# Susceptor temperature of greatest Rayleigh number

## Problem (25 marks)

A horizontal reactor for GaAs growth holds hydrogen between a hot susceptor below, at temperature $T_h$, and a warm ceiling above, at $T_c=$ 600 K. The gap height is $H$ and the pressure $p$ is uniform. The Rayleigh number is evaluated with gas properties at the mean film temperature.

(a) Derive how the Rayleigh number depends on $p$, $H$, $T_h$ and $T_c$. Find by differentiation the susceptor temperature at which it is greatest for fixed $p$, $H$ and $T_c$. (8 marks)

(b) Obtain the same result without differentiation, starting from the characteristic times of the gas layer. (8 marks)

(c) State what each route assumes. (4 marks)

(d) Evaluate the result for the model gas specified below. Find also the second susceptor temperature that has the same Rayleigh number as $T_h=$ 800 K. (5 marks)

## Conventions

The mean film temperature and the temperature difference are

$$T_m=\frac{T_h+T_c}{2},\qquad D=T_h-T_c>0 .$$

The Rayleigh number is defined as

$$\mathrm{Ra}=\frac{g\,\beta\,D\,H^3}{\nu\,\kappa},\qquad \nu=\frac{\mu}{\rho},\qquad \kappa=\frac{\lambda}{\rho c_p}.$$

Here $g$ is the acceleration of gravity, $\beta$ the thermal expansion coefficient at constant pressure, $\mu$ the viscosity, $\lambda$ the thermal conductivity, $\rho$ the density and $c_p$ the heat capacity per unit mass. All gas properties are taken at $T_m$. A subscript $c$ on a property denotes its value at $T_c$.

The gas is ideal, with molecular mass $m$. Its heat capacity $c_p$ is constant, and its transport coefficients follow

$$\mu=\mu_c\left(\frac{T_m}{T_c}\right)^n,\qquad \lambda=\lambda_c\left(\frac{T_m}{T_c}\right)^n,\qquad n>-1 .$$

## Part (a): property substitution and differentiation

**Step 1: density and expansion coefficient.** The ideal gas law gives

$$\rho=\frac{p\,m}{k_BT_m}.$$

At constant pressure $\rho$ is inversely proportional to temperature, so

$$\beta=-\frac1\rho\left(\frac{\partial\rho}{\partial T}\right)_p=\frac1{T_m}.$$

**Step 2: the scaling.** Inserting $\nu$ and $\kappa$ into the definition collects two powers of the density in the numerator:

$$\mathrm{Ra}=\frac{g\,D\,H^3\rho^2c_p}{T_m\,\mu\,\lambda}.$$

The factor $\rho^2$ contributes $p^2T_m^{-2}$, the product $\mu\lambda$ contributes $T_m^{-2n}$, and the expansion coefficient contributes $T_m^{-1}$. With all constants kept,

$$\mathrm{Ra}=\frac{g\,m^2c_p\,T_c^{2n}}{k_B^2\,\mu_c\lambda_c}\;\frac{p^2H^3(T_h-T_c)}{T_m^{3+2n}}.$$

The prefactor does not depend on $T_h$. It is also independent of the choice of reference temperature, because $\mu_c\lambda_c$ is itself proportional to $T_c^{2n}$. Hence

$$\mathrm{Ra}\propto\frac{p^2H^3(T_h-T_c)}{T_m^{3+2n}}.$$

**Step 3: the stationary point.** At fixed $T_c$, a change of $T_h$ is the same as a change of $D$, and $T_m=T_c+D/2$. Taking the logarithm of the scaling law and differentiating at fixed $p$, $H$ and $T_c$ gives

$$\frac{d\ln\mathrm{Ra}}{dD}=\frac1D-\frac{3+2n}{2T_c+D}.$$

The first term is the gain from a larger temperature difference. The second is the loss from a hotter film. Over a common denominator,

$$\frac{d\ln\mathrm{Ra}}{dD}=\frac{2\left[T_c-(1+n)D\right]}{D\,(2T_c+D)}.$$

The denominator is positive, so the bracket alone sets the sign. It vanishes at

$$D^*=\frac{T_c}{1+n}.$$

**Step 4: nature of the stationary point.** Since $1+n>0$, the bracket is positive for $D<D^*$ and negative for $D>D^*$. The Rayleigh number therefore rises up to $D^*$ and falls on all further heating. The single stationary point is the global maximum on $D>0$. Adding $T_c$ to $D^*$ gives

$$\boxed{T_h^*=T_c\,\frac{2+n}{1+n}}$$

Because $T_h^*/T_c=1+1/(1+n)$, a larger exponent $n$ moves the maximum towards the ceiling temperature. For $n=0$ the maximum lies at $T_h=2T_c$.

## Part (b): characteristic times and an inequality

**Step 1: three times.** Momentum diffuses across the gap in the time $t_\nu=H^2/\nu$, and heat in the time $t_\kappa=H^2/\kappa$. The buoyant acceleration $g\beta D$ defines a third time $t_b$ through

$$t_b^2=\frac{H}{g\beta D}.$$

Their combination is the Rayleigh number:

$$\frac{t_\nu t_\kappa}{t_b^2}=\frac{H^4}{\nu\kappa}\,\frac{g\beta D}{H}=\mathrm{Ra}.$$

**Step 2: one bounded variable.** Define

$$s=\frac{T_c}{T_m},\qquad 0<s<1 .$$

As $T_h$ rises from $T_c$ without limit, $s$ falls strictly from 1 towards 0.

At fixed pressure, the density of an ideal gas is inversely proportional to temperature. Both diffusivities are a transport coefficient proportional to $T_m^n$ divided by this density, with the constant $c_p$ as a further divisor in $\kappa$. Both therefore grow as $T_m^{1+n}$:

$$\nu=\nu_c\,s^{-(1+n)},\qquad \kappa=\kappa_c\,s^{-(1+n)}.$$

An ideal gas has $\beta=1/T_m$, and $D=2(T_m-T_c)$. The dimensionless drive is then

$$\beta D=2(1-s).$$

Combining the three times gives

$$\mathrm{Ra}=2G\,(1-s)\,s^{a},\qquad G=\frac{gH^3}{\nu_c\kappa_c},\qquad a=2+2n>0 .$$

The factor $G$ depends on $p$, $H$ and $T_c$, but not on $T_h$. At fixed $T_c$ both $\nu_c$ and $\kappa_c$ are inversely proportional to $p$, so $G\propto p^2H^3$. Moreover,

$$2(1-s)s^a=\frac{D}{T_m}\left(\frac{T_c}{T_m}\right)^{2+2n}=T_c^{2+2n}\,\frac{T_h-T_c}{T_m^{3+2n}},$$

which recovers the scaling with temperature as well.

**Step 3: an upper bound.** The weighted inequality of arithmetic and geometric means holds for positive numbers and for positive weights that add to 1. Apply it to $s/a$ with weight $a/(a+1)$ and to $1-s$ with weight $1/(a+1)$:

$$\left(\frac sa\right)^{a/(a+1)}(1-s)^{1/(a+1)}\le\frac{a}{a+1}\,\frac sa+\frac{1-s}{a+1}=\frac1{a+1}.$$

The variable $s$ has cancelled on the right. Raising both sides to the power $a+1$ and multiplying by $a^a$ gives

$$s^a(1-s)\le\frac{a^a}{(a+1)^{a+1}},$$

and therefore

$$\mathrm{Ra}\le\mathrm{Ra}_{\max}=2G\,\frac{a^a}{(a+1)^{a+1}} .$$

**Step 4: where the bound is reached.** Equality holds if and only if the two averaged numbers are equal, $s/a=1-s$. This gives

$$s^*=\frac{a}{a+1}=\frac{2+2n}{3+2n},\qquad T_m^*=T_c\,\frac{3+2n}{2+2n}.$$

The susceptor temperature follows from $T_h=2T_m-T_c$:

$$T_h^*=T_c\left(\frac{3+2n}{1+n}-1\right)=T_c\,\frac{2+n}{1+n}.$$

This is the result of part (a).

**Step 5: the fall on further heating.** Let $h(s)=a\ln s+\ln(1-s)$, which equals $\ln\mathrm{Ra}$ up to a constant. The logarithm is strictly concave and $a>0$, so $h$ is strictly concave. Take $s_1<s_2<s^*$ and write $s_2=\theta s_1+(1-\theta)s^*$ with $0<\theta<1$. Then

$$h(s_2)>\theta h(s_1)+(1-\theta)h(s^*)\ge h(s_1),$$

where the last step uses $h(s^*)\ge h(s_1)$. Heating beyond $T_h^*$ lowers $s$ below $s^*$, so it lowers the Rayleigh number strictly.

## Part (c): what each route assumes

**Shared premises.**

- The gas is ideal, of fixed composition and at uniform pressure. This fixes $\rho\propto p/T_m$ and $\beta=1/T_m$.
- The heat capacity per unit mass is constant. Otherwise $\kappa$ would acquire a further temperature factor.
- Viscosity and conductivity follow power laws over the range of $T_m$ considered. The two exponents enter through their sum. If they differ, the scaling of $\mathrm{Ra}$ and the formula for $T_h^*$ hold with $n$ replaced by their arithmetic mean, provided that this mean exceeds $-1$.
- Properties are evaluated at the arithmetic mean $T_m$. This convention is part of the result, since it links $T_m$ to $T_h$.
- The quantities $p$, $H$, $T_c$ and $g$ stay fixed while $T_h$ varies, and $T_h>T_c$.

**Route (a)** also uses the differentiability of $\mathrm{Ra}$ with respect to $T_h$. The condition $n>-1$ enters through the sign of the bracket. For $n\le-1$ the bracket $T_c-(1+n)D$ is positive for every $D>0$, and there is no maximum.

**Route (b)** uses no derivative of $\mathrm{Ra}$. It needs the weighted inequality of means with its condition for equality, and the strict concavity of the logarithm. The condition $n>-1$ enters as $a>0$, which makes the weights positive.

Neither route solves for the flow. The result locates the maximum of the Rayleigh number as defined here.

## Part (d): numerical evaluation

**Data.** The given conditions are $p=$ 100000 Pa, $H=$ 50 mm, $g=$ 9.81 m/s² and a molecular mass of 2.016 amu. The model gas has the assumed exponent $n=$ 0.7, the assumed viscosity $\mu_c=$ 1.4 × 10⁻⁵ Pa s and the assumed conductivity $\lambda_c=$ 0.3 W/(m K), both at the ceiling temperature. Its heat capacity is assumed to be $c_p=7k_B/(2m)$. The numbers below belong to this model.

**Position of the maximum.** The boxed formula gives

$T_h^*=$ 953 K, with $D^*=$ 353 K and $T_m^*=$ 776 K.

The position depends on $T_c$ and $n$ alone. Pressure, gap height, molecular mass and the reference values of the transport coefficients enter the height of the maximum.

**Height of the maximum.** At the ceiling temperature the diffusivities are $\nu_c=$ 3.46 cm²/s and $\kappa_c=$ 5.14 cm²/s. The bound of part (b) then gives $\mathrm{Ra}_{\max}=$ 1300.

**Values on both sides.** The table separates the drive $2(1-s)$ from the property factor $s^a$. Their product with $G$ is the Rayleigh number.

| $T_h$ (K) | $2(1-s)$ | $s^a$ | Ra |
|---|---|---|---|
| 700 | 0.154 | 0.762 | 807 |
| 800 | 0.286 | 0.592 | 1160 |
| 953 | 0.455 | 0.416 | 1300 |
| 1100 | 0.588 | 0.306 | 1240 |
| 1300 | 0.737 | 0.210 | 1060 |

The drive increases down the table while the property factor decreases. Above $T_h^*$ the decrease outweighs the increase.

**Second temperature with equal Ra.** The condition is

$$\frac{T_h-T_c}{(T_h+T_c)^{3+2n}}=\frac{T_2-T_c}{(T_2+T_c)^{3+2n}},\qquad T_2=\text{the stated temperature}.$$

Since $T_2<T_h^*$, the other solution must lie above the maximum. There the left side is continuous and falls strictly towards zero, because $3+2n>1$. Exactly one such solution exists. Solving numerically gives $T_h=$ 1190 K.

The Rayleigh number of the model gas is plotted against the susceptor temperature, with $T_c=$ 600 K, $p=$ 100000 Pa, $H=$ 50 mm and $n=$ 0.7 held fixed. It rises steeply to its maximum at $T_h^*$ and falls more slowly on further heating. The horizontal line marks its value at $T_2$ and meets the curve once on each side of the maximum, at 800 K and 1190 K.

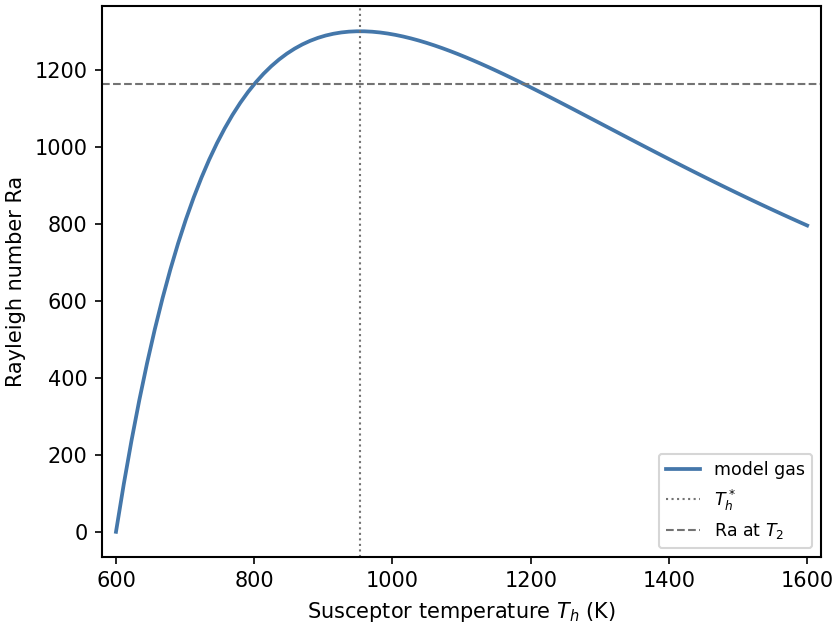

**Sensitivity at the maximum.** Differentiating the slope in part (a) once more gives

$$\frac{d^2\ln\mathrm{Ra}}{dD^2}=-\frac1{D^2}+\frac{3+2n}{(2T_c+D)^2}.$$

At the maximum $2T_c+D^*=(3+2n)D^*$, so the second derivative equals

$$-\frac{2+2n}{(3+2n)D^{*2}}=-\frac{2(1+n)^3}{(3+2n)T_c^2}.$$

For a small departure $\delta=T_h-T_h^*$, Taylor's theorem gives to second order

$$\frac{\mathrm{Ra}}{\mathrm{Ra}_{\max}}\approx1-\frac{(1+n)^3}{3+2n}\left(\frac{\delta}{T_c}\right)^2 .$$

For $\delta=$ 50 K this predicts a reduction of 0.775 %. The full formula gives 0.692 % for the hotter susceptor and 0.873 % for one that is cooler than $T_h^*$ by the same amount.